\section*{Margin comments on the flux invariant of coupled interstitials and vacancies}

\paragraph{The statement under comment.}
A crystal lies beneath a growing oxide or nitride. Self-interstitials ($I$) and vacancies ($V$) have concentrations $C_I,C_V$, diffusivities $D_I,D_V$ and equilibrium concentrations $C_I^*,C_V^*$. Write
\begin{equation}
S_I=\frac{C_I}{C_I^*},\qquad S_V=\frac{C_V}{C_V^*},\qquad a=D_IC_I^*,\qquad b=D_VC_V^* .
\label{defs}
\end{equation}
The claim is that in steady state
\begin{equation}
P=D_IC_I-D_VC_V=aS_I-bS_V
\label{P}
\end{equation}
satisfies $\nabla^2P=0$, and that under local recombination equilibrium, $S_IS_V=1$,
\begin{equation}
S_I=\frac{P+\sqrt{P^2+4ab}}{2a}.
\label{main}
\end{equation}

\paragraph{Comment 1: the premises.}
(i) The defects are dilute and carry no drift current, so $\mathbf J_I=-D_I\nabla C_I$ and $\mathbf J_V=-D_V\nabla C_V$. These are particle fluxes, positive along the direction of motion. (ii) Temperature is uniform, and $D_I,D_V,C_I^*,C_V^*$ are positive constants. (iii) In the bulk, defects appear and vanish in pairs. (iv) The state is steady and the boundaries are treated as fixed. Local equilibrium is a further premise, which enters at Comment 4.

\paragraph{Comment 2: where the recombination rate comes from.}
Pairs annihilate at the rate $k_rC_IC_V$ per volume, by mass action. The perfect lattice creates pairs at a rate $G$ that does not depend on the dilute concentrations. At equilibrium the two rates balance, hence $G=k_rC_I^*C_V^*$. The net loss of pairs is therefore
\begin{equation}
R=k_r\left(C_IC_V-C_I^*C_V^*\right)=K\left(S_IS_V-1\right),\qquad K=k_rC_I^*C_V^* .
\label{R}
\end{equation}

\paragraph{Comment 3: ``recombination cancels''.}
Each annihilated pair removes one interstitial and one vacancy. The steady balances are
\begin{equation}
\nabla\cdot\mathbf J_I=-R,\qquad \nabla\cdot\mathbf J_V=-R .
\label{balance}
\end{equation}
Their difference is
\begin{equation}
\nabla\cdot\mathbf J=0,\qquad \mathbf J=\mathbf J_I-\mathbf J_V .
\label{J}
\end{equation}
The form \eqref{R} was not used, so \eqref{J} holds for any pair rate, fast or slow. The minus sign has a plain meaning: an interstitial moving inward and a vacancy moving outward both carry one host atom inward, so $\mathbf J$ is the net flux of host atoms carried by defects.

The step from \eqref{J} to a harmonic $P$ needs uniform diffusivities. For position-dependent ones the product rule gives
\begin{equation}
\mathbf J=-\nabla P+C_I\nabla D_I-C_V\nabla D_V .
\end{equation}
Under premise (ii) the last two terms vanish, so
\begin{equation}
\mathbf J=-\nabla P,\qquad \nabla^2P=0 .
\label{harm}
\end{equation}
In a planar slab $\mathbf J$ has one component $J$, which is the same at every depth, and $P$ is linear in depth.

\paragraph{Comment 4: an apparent contradiction.}
Put $S_IS_V=1$ into \eqref{R} and the result is $R=0$. By \eqref{balance}, $S_I$ and $S_V$ would then be harmonic separately. In a slab both would be linear, and two linear functions have the constant product 1 on an interval when both are constant, and in no other case, since a nonzero slope in either gives the product a linear or quadratic term. Local equilibrium would seem to forbid any flux.

The way out is to read $S_IS_V=1$ as a limit. From \eqref{R},
\begin{equation}
S_IS_V-1=\frac{R}{K}.
\label{dev}
\end{equation}
If $K\to\infty$ while $R$ stays bounded, the left side tends to zero although $R$ does not. In this limit $R$ is no longer found from \eqref{R}, which has become the indeterminate product $\infty\cdot0$. It follows from the balances instead, as Comment 6 shows. The premise of local equilibrium is this limit.

\paragraph{Comment 5: solving for $S_I$, and the choice of root.}
With $S_V=1/S_I$, \eqref{P} becomes
\begin{equation}
P=aS_I-\frac{b}{S_I}\quad\Longrightarrow\quad aS_I^2-PS_I-b=0 .
\label{quad}
\end{equation}
The product of the two roots is $-b/a<0$. One root is positive and one negative for every real $P$, and a concentration ratio must be positive. This selects the plus sign in \eqref{main}. Set
\begin{equation}
Q=\sqrt{P^2+4ab}.
\end{equation}
Because $(Q+P)(Q-P)=4ab$, the reciprocal of \eqref{main} is
\begin{equation}
S_V=\frac{Q-P}{2b},\qquad\text{and}\qquad Q=aS_I+bS_V .
\label{SV}
\end{equation}
The same identity gives $S_I=2b/(Q-P)$, which avoids the subtraction of nearly equal numbers when $P$ is large and negative.

\paragraph{Comment 6: how the flux divides, and what $R$ is.}
Since $dQ/dP=P/Q$, differentiating \eqref{main} gives
\begin{equation}
a\frac{dS_I}{dP}=\frac12\left(1+\frac PQ\right)=\frac{aS_I}{Q}.
\label{slope}
\end{equation}
The chain rule, $\mathbf J_I=-a\nabla S_I$ and $\mathbf J=-\nabla P$ then yield
\begin{equation}
\mathbf J_I=f\,\mathbf J,\qquad \mathbf J_V=-(1-f)\,\mathbf J,\qquad
f=\frac{aS_I}{aS_I+b/S_I}.
\label{split}
\end{equation}
Interstitials and vacancies move in opposite directions wherever $\mathbf J\neq0$. The share $f$ depends on the local supersaturation as well as on $a/b$.

A second derivative gives
\begin{equation}
a\frac{d^2S_I}{dP^2}=\frac12\,\frac{d}{dP}\frac PQ=\frac{Q^2-P^2}{2Q^3}=\frac{2ab}{Q^3}.
\end{equation}
The interstitial balance reads $R=a\nabla^2S_I$. For a function of $P$,
\begin{equation}
\nabla^2S_I=\frac{dS_I}{dP}\nabla^2P+\frac{d^2S_I}{dP^2}|\nabla P|^2 ,
\end{equation}
and the first term is zero by \eqref{harm}. Hence
\begin{equation}
R=\frac{2ab\,|\mathbf J|^2}{Q^3}\ge0 .
\label{Rres}
\end{equation}
The vacancy balance gives the same $R$, because $bS_V=aS_I-P$ and $P$ has zero Laplacian. Since $Q\ge2\sqrt{ab}$, $R$ is bounded wherever $\mathbf J$ is, as the limit in Comment 4 required. A flux through the crystal thus entails net annihilation at every point where $\mathbf J\ne0$, whether the surface supplies interstitials or vacancies.

\paragraph{Comment 7: how many boundary conditions?}
Before the limit there are two second-order equations, and each surface supplies two conditions. After it there is one harmonic function, which takes one condition per surface. Which combination survives?

Let a planar surface at $x=0$, with the crystal at $x>0$, impose the fluxes $J_I^{s}$ and $J_V^{s}$. Let $s$ be the value of $S_I$ that \eqref{main} gives at the surface. In a thin layer write
\begin{equation}
aS_I=as+u,\qquad bS_V=\frac bs+v,
\end{equation}
where $u$ and $v$ decay into the crystal, and $s$ is held constant across the layer because its thickness will tend to zero. The difference $u-v$ is a harmonic function of $x$, hence linear, and it decays; so $u=v$. Then \eqref{R} and $u''=R$ give
\begin{equation}
u''=K\left[\left(s+\frac ua\right)\left(\frac1s+\frac ub\right)-1\right]
=\frac{K}{ab}\left[\left(as+\frac bs\right)u+u^2\right].
\end{equation}
To first order in $u$ the decaying solution is
\begin{equation}
u=u_0e^{-x/\lambda},\qquad \lambda=\sqrt{\frac{ab}{K\,(as+b/s)}} .
\label{lam}
\end{equation}
It adds the same flux $j=u_0/\lambda$ to both species. For a bounded $j$, $u_0=\lambda j$ tends to zero as $K\to\infty$. This justifies the linearisation, and shows that the concentrations at the surface tend to those of local equilibrium. The separate fluxes change by $j$ across the layer; their difference does not. The surviving condition is therefore
\begin{equation}
J=J_I^{s}-J_V^{s}.
\label{bc}
\end{equation}

As an application, let the surface inject $g_I$ interstitials and $g_V$ vacancies per area and time, and let it absorb excess defects linearly with coefficients $\sigma_I,\sigma_V\ge0$:
\begin{equation}
J_I^{s}=g_I-\sigma_I(s-1),\qquad J_V^{s}=g_V-\sigma_V\left(\frac1s-1\right).
\end{equation}
Let a far surface at $x=L$ hold $S_I=S_V=1$. Linearity of $P$ gives
\begin{equation}
J=\frac{P(0)-P(L)}{L}=\frac{a(s-1)+b(1-1/s)}{L}.
\label{Jslab}
\end{equation}
With $g=g_I-g_V$, $A=\sigma_I+a/L$ and $B=\sigma_V+b/L$, condition \eqref{bc} becomes
\begin{equation}
A(s-1)+B\left(1-\frac1s\right)=g .
\end{equation}
Multiplication by $s$ gives a quadratic of the form \eqref{quad}, with the positive root
\begin{equation}
s=\frac{w+\sqrt{w^2+4AB}}{2A},\qquad w=g+A-B .
\label{surf}
\end{equation}
The left side of the condition increases with $s$ and vanishes at $s=1$. So $g>0$ gives interstitial supersaturation, and $g<0$ gives vacancy supersaturation. A model of oxidation that injects interstitials and a model of nitridation that injects vacancies differ here in the sign of $g$.

\paragraph{Comment 8: what ``dominated by interstitials'' means.}
In the slab let $S_I(0)=s_0$ and $S_I(L)=1$. Draw the straight chords between the end values,
\begin{equation}
c_I=s_0+(1-s_0)\frac xL,\qquad c_V=\frac1{s_0}+\left(1-\frac1{s_0}\right)\frac xL .
\end{equation}
These would be the profiles without recombination. The combination $ac_I-bc_V$ is linear and agrees with $P$ at both ends, so it equals $P$ throughout. Subtracting $P=aS_I-bS_V$ gives
\begin{equation}
a\,(c_I-S_I)=b\,(c_V-S_V).
\label{chord}
\end{equation}
For $s_0\ne1$ both sides are positive inside the slab, since $aS_I''=bS_V''=R>0$ makes both profiles convex. Recombination lowers both concentrations below their chords, and the drops in $S_I$ and $S_V$ stand in the ratio $b/a$. For $s_0>1$ the vacancy chord satisfies $c_V\le1$, so $c_V-S_V<1$ and the drop in $S_I$ is less than $b/a$. When also $a\gg b$, the interstitial profile therefore stays near its chord.

\paragraph{Comment 9: the link to stacking faults.}
Take an extrinsic fault, an inserted layer of host atoms, that costs a free energy $\varepsilon_f$ per inserted atom. As a premise, the free energy of its perimeter is left out. Relative to the equilibrium crystal a dilute interstitial has chemical potential $k_BT\ln S_I$, and a vacancy $k_BT\ln S_V$. The fault can gain an atom by absorbing an interstitial or by emitting a vacancy, with free-energy changes
\begin{equation}
\Delta G_I=\varepsilon_f-k_BT\ln S_I,\qquad \Delta G_V=\varepsilon_f+k_BT\ln S_V .
\end{equation}
Local equilibrium makes them equal. Both routes favour growth where
\begin{equation}
S_I>s_f=\exp\left(\frac{\varepsilon_f}{k_BT}\right).
\end{equation}
To find the depth of this region in the slab, there is no need to invert \eqref{main}. Insert $s_f$ in \eqref{quad} and use the linearity of $P$: for $1<s_f<s_0$,
\begin{equation}
x_f=L\,\frac{P(0)-P_f}{P(0)-P(L)},\qquad P_f=as_f-\frac b{s_f}.
\label{xf}
\end{equation}

Faults that capture interstitials and vacancies at rates $\Sigma_I$ and $\Sigma_V$ per volume add these losses to \eqref{balance}, which changes \eqref{harm} into $\nabla^2P=\Sigma_I-\Sigma_V$. Equation \eqref{xf} therefore takes the faults as test objects, so few that their capture is set to zero.

\paragraph{Comment 10: a numerical illustration.}
Take a model semiconductor slab with $a/b=$ 10, thickness $L=$ 500 $\mu$m and temperature 1400 K. The assumed parameters are $b=$ 10⁷ cm$^{-1}$\,s$^{-1}$, a surface supersaturation $s_0=$ 5, a pair-rate constant $K=$ 10¹⁵ cm$^{-3}$\,s$^{-1}$ and a fault energy $\varepsilon_f=$ 0.03 eV per atom. The far surface holds $S_I=S_V=1$. The results belong to this model.

\emph{Invariant.} At the injecting surface $P/b=as_0/b-1/s_0=$ 49.8, and at the far surface $P/b=a/b-1=$ 9. By \eqref{Jslab} the flux at every depth is $J=$ 8.16 × 10⁹ cm$^{-2}$\,s$^{-1}$.

\emph{Midplane.} Linearity gives $P/b=$ 29.4. Equation \eqref{main} then yields $S_I=$ 2.974, and $S_V=1/S_I=$ 0.336. The chords would give 3.000 and 0.600. The drops are 0.0264 for $S_I$ and 0.264 for $S_V$, in the ratio $b/a$ required by \eqref{chord}.

The vacancy profile sags visibly below its straight chord, while the interstitial profile almost coincides with its own. Plotted against depth are $S_I$ and $S_V$ in local equilibrium, together with the chords $c_I$ and $c_V$ that would hold without recombination, for $a/b=$ 10, $s_0=$ 5 and $L=$ 500 $\mu$m.

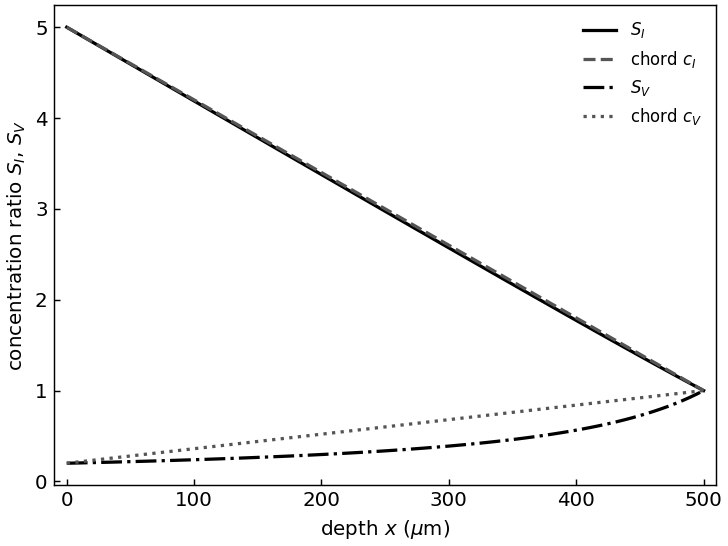

\emph{Division of the flux.} From \eqref{split}, interstitials carry the share $f=$ 0.9960 just inside the injecting surface and 0.9091 just inside the far one. The difference of the two interstitial fluxes is the net number of pairs annihilated in the slab per area and time, 7.09 × 10⁸ cm$^{-2}$\,s$^{-1}$.

\emph{Local equilibrium.} Here $S_I\ge1$ and $a>b$, so $Q=aS_I+b/S_I$ is smallest at the far surface, where $Q=a+b$. There \eqref{Rres} gives the largest $R$ of the limiting solution, and \eqref{dev} estimates the departure of $S_IS_V$ from 1 as at most 1.0 × 10⁻⁴. The layer thickness \eqref{lam} is also largest there, 0.95 $\mu$m, less than one hundredth of $L$.

\emph{Faults.} The threshold is $s_f=$ 1.28. By \eqref{xf}, extrinsic faults are favoured to grow down to $x_f=$ 463 $\mu$m below the injecting surface.